\section{Convergence limit of the lagged Eyring viscosity}

A viscosity that depends on stress makes the flow problem of a process step nonlinear. The lagged iteration replaces it by a sequence of linear problems, each with the viscosity evaluated at the stress of the preceding one. For a layer sheared at an imposed rate this sequence reduces to a map of one variable. From that map we derive the largest shear rate at which the iteration converges, its behaviour above that rate, and the under-relaxation that restores local convergence.

\subsection{Premises}

\begin{enumerate}
\item An incompressible, purely viscous layer occupies $0<z<d$ at a uniform temperature $T$. Its velocity $u(z)$ is parallel to the faces, with $u(0)=0$ and $u(d)=v>0$. The speed $v$ is imposed and does not respond to the stress.
\item There is no inertia, no body force and no pressure gradient along the layer. The shear stress is $\tau=\eta\,du/dz$, where $\eta$ is the viscosity. The shear rate $du/dz$ is thus the engineering rate, twice the off-diagonal component of the strain-rate tensor.
\item The viscosity obeys Eyring's law,
\begin{equation}
\eta(\tau)=\eta_0\,\frac{x}{\sinh x},\qquad x=\frac{\tau}{S_c},\qquad S_c=\frac{2k_BT}{V},
\label{eq:law}
\end{equation}
with $\eta(0)=\eta_0$. The zero-stress viscosity $\eta_0$ and the activation volume $V$ are positive constants, and the last relation fixes the convention for $V$. The stress that enters the law is the shear stress $\tau$ itself.
\item The iteration starts from a uniform stress $\tau_0\ge 0$. Pass $n+1$ freezes the viscosity at $\eta(\tau_n)$, solves the resulting linear flow problem without error, and takes the stress of that solution as $\tau_{n+1}$. The index $n$ counts passes at one instant of the process, so that $d$ and $v$ stay fixed.
\end{enumerate}

\subsection{The solution to be found}

By the second premise the balance of momentum is $d\tau/dz=0$, so the stress is uniform. The viscosity depends on position through the stress alone and is therefore uniform too. Then $du/dz=\tau/\eta$ is a constant, which the boundary values fix at
\begin{equation}
g=\frac{v}{d}.
\end{equation}
The flow problem has become the scalar equation $\tau=\eta(\tau)\,g$. Dividing it by $S_c$ and inserting \eqref{eq:law} gives
\begin{equation}
x=G\,\frac{x}{\sinh x},\qquad G=\frac{\eta_0\,g}{S_c}.
\label{eq:scalar}
\end{equation}
The dimensionless load $G$ is the stress that a fluid of constant viscosity $\eta_0$ would carry, measured in units of $S_c$. The value $x=0$ does not solve \eqref{eq:scalar}, because the right side tends to $G>0$ there. We may therefore cancel $x$, which leaves $\sinh x=G$. The hyperbolic sine is strictly increasing and unbounded, so for every load there is one solution,
\begin{equation}
x_*=\operatorname{arsinh}G=\ln\!\left(G+\sqrt{1+G^2}\right),\qquad \tau_*=S_c\,x_* .
\label{eq:solution}
\end{equation}
Any failure of the iteration is consequently a property of the iteration, and does not signal a missing or ambiguous solution.

\subsection{The lagged map and its multiplier}

In pass $n+1$ the frozen viscosity is uniform, so the argument just given applies again: the shear rate is $g$ and the new stress is $\tau_{n+1}=\eta(\tau_n)\,g$. With $x_n=\tau_n/S_c$ this reads
\begin{equation}
x_{n+1}=F(x_n),\qquad F(x)=G\,\frac{x}{\sinh x},\qquad F(0)=G .
\label{eq:map}
\end{equation}
The fixed-point equation of $F$ is \eqref{eq:scalar}, so $x_*$ is its one fixed point. To differentiate $F$, take its logarithm, $\ln F=\ln G+\ln x-\ln\sinh x$, whose derivative is $1/x-\coth x$. Hence
\begin{equation}
F'(x)=-m(x)\,\frac{F(x)}{x},\qquad m(x)=x\coth x-1=-\frac{d\ln\eta}{d\ln\tau}.
\label{eq:slope}
\end{equation}
The function $m$ is the fractional drop of the viscosity per fractional rise of the stress. It tends to zero as $x\to0$, and its derivative is
\begin{equation}
m'(x)=\coth x-\frac{x}{\sinh^2x}=\frac{\sinh 2x-2x}{2\sinh^2x}>0\qquad(x>0),
\label{eq:mprime}
\end{equation}
since $\sinh y>y$ for $y>0$. Moreover $\coth x>1$ implies $m>x-1$. Thus $m$ rises strictly from zero to infinity and takes every positive value once. By \eqref{eq:slope}, $F$ is strictly decreasing, and it maps the half-line $x\ge0$ onto the interval $0<x\le G$.

Let $e_n=x_n-x_*$ be the error. Subtracting $x_*=F(x_*)$ from \eqref{eq:map} and using the mean value theorem gives
\begin{equation}
e_{n+1}=F'(\xi_n)\,e_n ,
\label{eq:error}
\end{equation}
with $\xi_n$ between $x_n$ and $x_*$. As the error shrinks, the factor in \eqref{eq:error} tends to the multiplier $\lambda=F'(x_*)$. At the fixed point $F(x_*)/x_*=1$, so \eqref{eq:slope} yields
\begin{equation}
\lambda=-m(x_*)=1-x_*\coth x_*=1-\frac{\sqrt{1+G^2}}{G}\,\operatorname{arsinh}G ,
\label{eq:multiplier}
\end{equation}
where the last form uses $\sinh x_*=G$ and $\cosh x_*=\sqrt{1+G^2}$. The multiplier is negative at every load, and the error changes sign at each pass. A stress that is too high gives a viscosity that is too low, and at the imposed rate that viscosity gives a stress that is too low.

\subsection{The limit of local convergence}

Suppose first that $|\lambda|<1$, and choose a number $\kappa$ with $|\lambda|<\kappa<1$. Because $F'$ is continuous, there is an interval centred on $x_*$ in which $|F'|\le\kappa$. By \eqref{eq:error} an iterate in that interval is followed by another one in it, and a start in it gives $|e_n|\le\kappa^n|e_0|$. The iteration converges locally.

Suppose instead that $|\lambda|>1$. There is then an interval centred on $x_*$ in which $|F'|\ge\kappa$ for some $\kappa>1$. Any nonzero error grows by at least this factor at each pass until the iterate leaves the interval. A sequence could therefore converge to $x_*$ only by landing on it. Since $F$ is strictly decreasing, $x_*$ is the image of no point but itself, and the iteration fails to converge from every start $x_0\ne x_*$.

The two cases meet where $m=1$. By the monotonicity of $m$ this happens at one stress $x_c$, the positive root of
\begin{equation}
x_c\coth x_c=2,\qquad x_c=1.915.
\label{eq:xc}
\end{equation}
Writing the condition as $\tanh x_c=x_c/2$ and using $\sinh x=\tanh x/\sqrt{1-\tanh^2x}$ gives the corresponding load,
\begin{equation}
G_c=\sinh x_c=\frac{x_c}{\sqrt{4-x_c^2}}=3.32.
\label{eq:Gc}
\end{equation}
Both $m(x_*)$ and $x_*(G)$ are increasing functions, so
\begin{equation}
|\lambda|<1\quad\Longleftrightarrow\quad \frac{\tau_*}{S_c}<x_c\quad\Longleftrightarrow\quad\frac{\eta_0\,g}{S_c}<G_c .
\label{eq:criterion}
\end{equation}
At the limit the viscosity has fallen to the fraction $x_c/\sinh x_c=\sqrt{4-x_c^2}=0.577$ of its zero-stress value.

Below the limit, the number of passes that reduces a small error tenfold is $N=\ln 10/(-\ln|\lambda|)$. To find its behaviour near $G_c$, insert $\coth x_c=2/x_c$ and \eqref{eq:Gc} into \eqref{eq:mprime}, which gives $m'(x_c)=(x_c^2-2)/x_c$. Differentiating $\sinh x_*=G$ gives $dx_*/d\ln G=\tanh x_*$, equal to $x_c/2$ at the limit. The product of the two is $d|\lambda|/d\ln G=(x_c^2-2)/2$. To first order in $1-G/G_c$, therefore,
\begin{equation}
-\ln|\lambda|\simeq\frac{x_c^2-2}{2}\left(1-\frac{G}{G_c}\right),\qquad
N\simeq\frac{2.76}{1-G/G_c}.
\label{eq:passes}
\end{equation}
The number of passes grows without bound as the load approaches $G_c$ from below.

\subsection{Arbitrary starts and the cycle above the limit}

The linearisation does not decide the case $G=G_c$, the outcome of a distant start, or the fate of the iterates above the limit. The monotonicity of $F$ reduces these questions to a study of its two-cycles. The twice-applied map $F\circ F$ is increasing, so $x_{n+4}-x_{n+2}$ has the sign of $x_{n+2}-x_n$. The even iterates therefore form a monotone sequence, and so do the odd ones. Both sequences are bounded, because $0<x_n\le G$ for $n\ge1$, and both have limits. By continuity $F$ maps each limit to the other. Either they coincide, and the iteration converges to $x_*$, or they form a two-cycle $0<a<b$ with $F(a)=b$ and $F(b)=a$.

Written out, the conditions for a two-cycle are $b\sinh a=Ga$ and $a\sinh b=Gb$. Dividing the first by $a^2b$ and the second by $ab^2$ gives
\begin{equation}
h(a)=h(b)=\frac{G}{ab},\qquad h(x)=\frac{\sinh x}{x^2}.
\label{eq:cycle}
\end{equation}
Conversely, any pair $a<b$ with $h(a)=h(b)$ is a two-cycle for the load $G=ab\,h(a)$. Put $\psi=\ln h$. Then
\begin{equation}
\frac{d\psi}{d\ln x}=x\coth x-2=m(x)-1 ,
\label{eq:psi}
\end{equation}
so $\psi$ falls for $x<x_c$, has its minimum $\psi_c$ at $x_c$, and rises beyond. It tends to infinity both as $x\to0$ and as $x\to\infty$. Each level $\psi>\psi_c$ thus defines one pair $a<x_c<b$, and these pairs are all the two-cycles of all loads.

Write $m_a=m(a)<1$ and $m_b=m(b)>1$. Along the family of cycles $\ln G=\psi+\ln a+\ln b$, and differentiation with the help of \eqref{eq:psi} gives
\begin{equation}
\frac{d\ln G}{d\psi}=1+\frac{1}{m_a-1}+\frac{1}{m_b-1}=\frac{1-m_am_b}{(1-m_a)(m_b-1)} .
\label{eq:branch}
\end{equation}
The denominator is positive. We now show that the numerator is positive too.

Consider $q=d\ln m/d\ln x$, which is positive by \eqref{eq:mprime}. Multiplying the numerator and denominator of $xm'/m$ by $4\sinh^2x$ and setting $y=2x$ gives
\begin{equation}
q=\frac{y\sinh y-y^2}{y\sinh y-2\cosh y+2}
=\frac{\sum_{k\ge2}2k\,y^{2k}/(2k)!}{\sum_{k\ge2}(2k-2)\,y^{2k}/(2k)!}.
\label{eq:q}
\end{equation}
By the Biernacki--Krzy\.z lemma, a quotient of two everywhere convergent power series with positive coefficients decreases strictly for $y>0$ if the quotient of corresponding coefficients decreases strictly. Here that quotient is $k/(k-1)$, so $q$ decreases. It exceeds $q_c=q(x_c)$ below $x_c$ and is less than $q_c$ above.

Take $w=\ln m$ as the variable, so that $w=0$ at $x_c$. Equation \eqref{eq:psi} becomes $d\psi=(e^w-1)\,dw/q$. Integrate from $x_c$ to $a$ and from $x_c$ to $b$; both integrals equal $\psi-\psi_c$. Replacing $q$ by $q_c$ increases the first and decreases the second, whence
\begin{equation}
\chi(m_b)<q_c\,(\psi-\psi_c)<\chi(m_a),\qquad
\chi(m)=\int_0^{\ln m}(e^w-1)\,dw=m-1-\ln m .
\label{eq:bounds}
\end{equation}
With $t=-\ln m_a>0$ we also have $\chi(1/m_a)-\chi(m_a)=2(\sinh t-t)>0$. Together these inequalities give $\chi(m_b)<\chi(1/m_a)$. Both arguments exceed one, where $\chi$ is increasing, so $m_b<1/m_a$, that is,
\begin{equation}
m_am_b<1 .
\label{eq:product}
\end{equation}

By \eqref{eq:branch} the load now increases strictly along the family of cycles. As $\psi\to\psi_c$, both $a$ and $b$ tend to $x_c$ and the load tends to $x_c^2h(x_c)=G_c$. As $\psi\to\infty$, $b$ grows without bound, and so does $G>b$. There is thus no two-cycle for $G\le G_c$, and there is one for each $G>G_c$. Its multiplier over two passes is, by \eqref{eq:slope},
\begin{equation}
F'(a)\,F'(b)=m_a\frac{b}{a}\;m_b\frac{a}{b}=m_am_b ,
\end{equation}
which lies between zero and one, so the cycle attracts.

Under the four premises the outcome is therefore complete. For $G\le G_c$ the lagged iteration converges to $x_*$ from every start, with a geometric rate $|\lambda|$ when $G<G_c$. For $G>G_c$ every start other than $x_*$ leads to a bounded alternation between the stresses $S_ca$ and $S_cb$. These lie on opposite sides of $\tau_*$, because a decreasing map exchanges the two sides of its fixed point.

The plot below shows the solution $x_*$ and the limits of the odd and the even iterates as functions of the load, for a start from the unstressed state. Up to $G_c=3.32$ the three curves coincide. At that load, where $x_*=x_c=1.915$, the two limits split continuously into the branches $b$ and $a$ of the cycle, which move apart as the load grows while the solution runs smoothly between them.

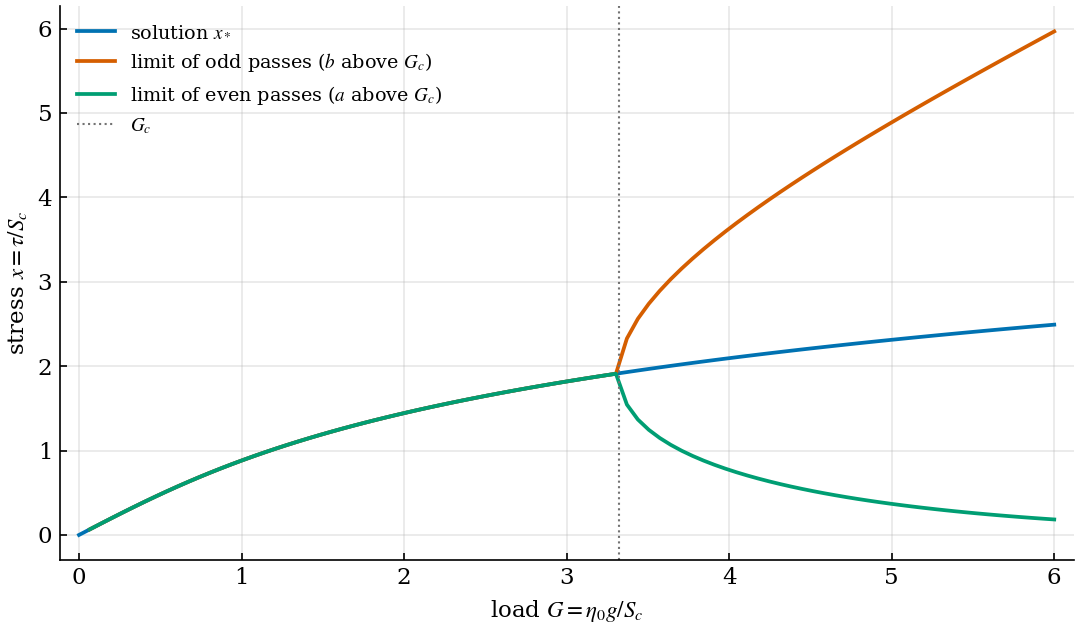

\subsection{Under-relaxation}

Now change the fourth premise so that a fraction $\omega$ of the stress update is accepted, with $0<\omega\le1$:
\begin{equation}
x_{n+1}=(1-\omega)\,x_n+\omega\,F(x_n).
\label{eq:relaxed}
\end{equation}
The iterates remain non-negative, and the fixed point is still $x_*$. Differentiating the right side there and using \eqref{eq:multiplier} gives the multiplier
\begin{equation}
\lambda_\omega=1-\omega+\omega\lambda=1-\omega\,x_*\coth x_* .
\label{eq:relaxedmult}
\end{equation}
It is less than one for every positive $\omega$. The argument based on \eqref{eq:error} therefore gives local convergence when $\lambda_\omega>-1$, that is, when
\begin{equation}
\omega<\omega_{\max}=\frac{2\tanh x_*}{x_*}.
\label{eq:omega}
\end{equation}
For $\omega=1$ this is \eqref{eq:criterion} again. The multiplier vanishes at $\omega=\omega_{\max}/2$, where the term of first order in the error drops out. Since $\omega_{\max}$ is positive at every finite load, some weight makes the iteration locally convergent however large the shear rate is.

\subsection{Illustration: oxide sheared at a trench corner}

We represent dry thermal SiO$_2$ at a trench corner, at $900\,^\circ$C, by the uniformly sheared layer of the premises. The parameters of this model are all assumed: a thickness $d=20$~nm, a relative speed of the faces $v=0.002$~nm/s, a zero-stress viscosity $\eta_0=5 \times 10^{12}$~Pa\,s and an activation volume $V=0.3$~nm$^3$. The results that follow are those of the model and are not properties of the real oxide.

At $T=1173.15$~K, equation \eqref{eq:law} gives $S_c=108$~MPa. The shear rate is $g=1.00 \times 10^{-4}$~s$^{-1}$, so that $\eta_0g=500$~MPa and the load is $G=4.63$. By \eqref{eq:solution} the solution is $x_*=2.24$, or $\tau_*=241.6$~MPa.

This load exceeds $G_c$. For the assumed layer the plain iteration converges up to the speed $G_cS_cd/\eta_0=0.00143$~nm/s, at which the stress is $x_cS_c=207$~MPa. At the assumed speed the multiplier \eqref{eq:multiplier} is $\lambda=-1.29$, and the solution repels the iterates. Solving $F(F(a))=a$ for the root below $x_*$ gives the cycle $a=0.478$, $b=4.46$, with stresses of $51.6$~MPa and $481.4$~MPa and a two-pass multiplier $m_am_b=0.260$.

Condition \eqref{eq:omega} requires $\omega<0.874$. The choice $\omega=0.5$ satisfies it and gives $\lambda_\omega=-0.144$. The table lists the stress after each pass of the plain iteration \eqref{eq:map} and of the relaxed iteration \eqref{eq:relaxed}, both started from the unstressed state.

\begin{center}
\begin{tabular}{ccc}
\hline
Pass $n$ & $\tau_n$, plain (MPa) & $\tau_n$, relaxed (MPa)\\
\hline
0 & 0 & 0\\
1 & 500.0 & 250.0\\
2 & 45.2 & 240.4\\
3 & 485.7 & 241.7\\
4 & 50.1 & 241.6\\
5 & 482.5 & 241.6\\
6 & 51.2 & 241.6\\
\hline
\end{tabular}
\end{center}

In the plain iteration the odd passes descend towards $S_cb$ and the even passes rise towards $S_ca$, so neither approaches the solution. The relaxed iteration approaches $\tau_*=241.6$~MPa, and after six passes its relative error is $2.1 \times 10^{-6}$.